# How to read an energy curve in a periodic cell

Follow one charge, +0.5, as it is pulled out of a small model ion. The other two charges, +2 and −1.5, stay fixed. All three are smeared into Gaussians, and the energy is purely classical.

**1. Read the track first.** The arrow under the curves shows the journey along $x$. It is exactly 20 bohr long, the edge of the cubic cell. In the periodic calculation everything repeats at that spacing, over a uniform background that keeps each cell neutral. In free space there are no copies.

**2. Compare the ends of each curve.** The light blue dots are level: after one cell edge, the charge has taken the place of its own copy, and the periodic arrangement is the same as before. The dark blue curve does not return, because in free space the charge has really left its partners.

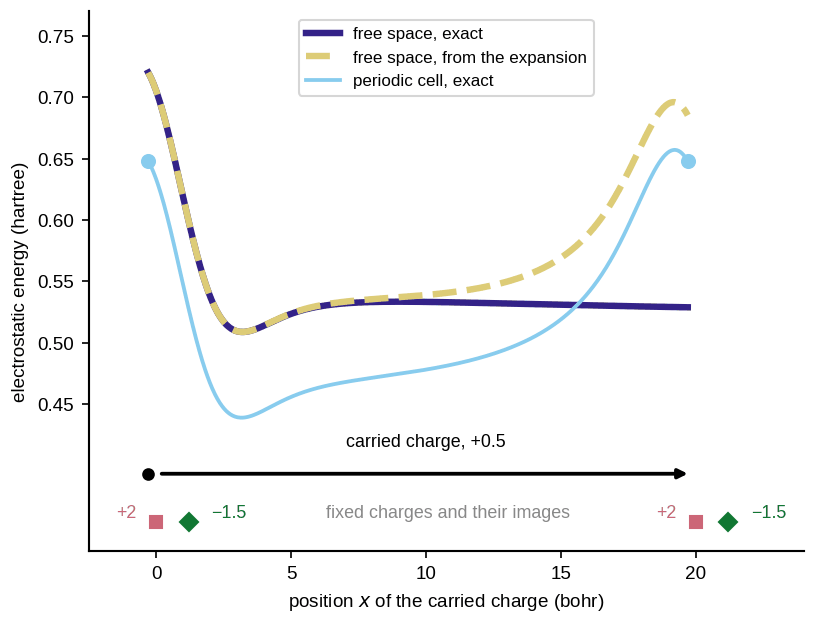

**3. Read the vertical gaps.** The gap from light blue up to dark blue is the correction that turns a periodic energy into a free-space one. At the start it is about +0.07 hartree. For a compact ion of total charge $q=1$ in a cell of edge $L=20$ bohr, the leading estimate is

$$\frac{2.837\,q^2}{2L}=\frac{2.837}{40}\approx 0.071\ \text{hartree}.$$

Now move right until the two solid curves cross. There the required correction is zero, and beyond that point it is negative.

**4. Test the approximation.** The dashed curve adds a correction from an expansion that assumes an ion small compared with the cell. Find where it visibly leaves dark blue, and compare that position with half the cell edge. Past the middle, the carried charge is nearer to the next copy of the fixed charges than to the originals. At the right-hand end the expansion still pushes the energy up, where it should bring it down.

**5. Use the result.** A program that folds positions into the cell may list this charge at 19.7 instead of −0.3 bohr. The periodic energy won't reveal the change. Put the ion back together before calculating its correction.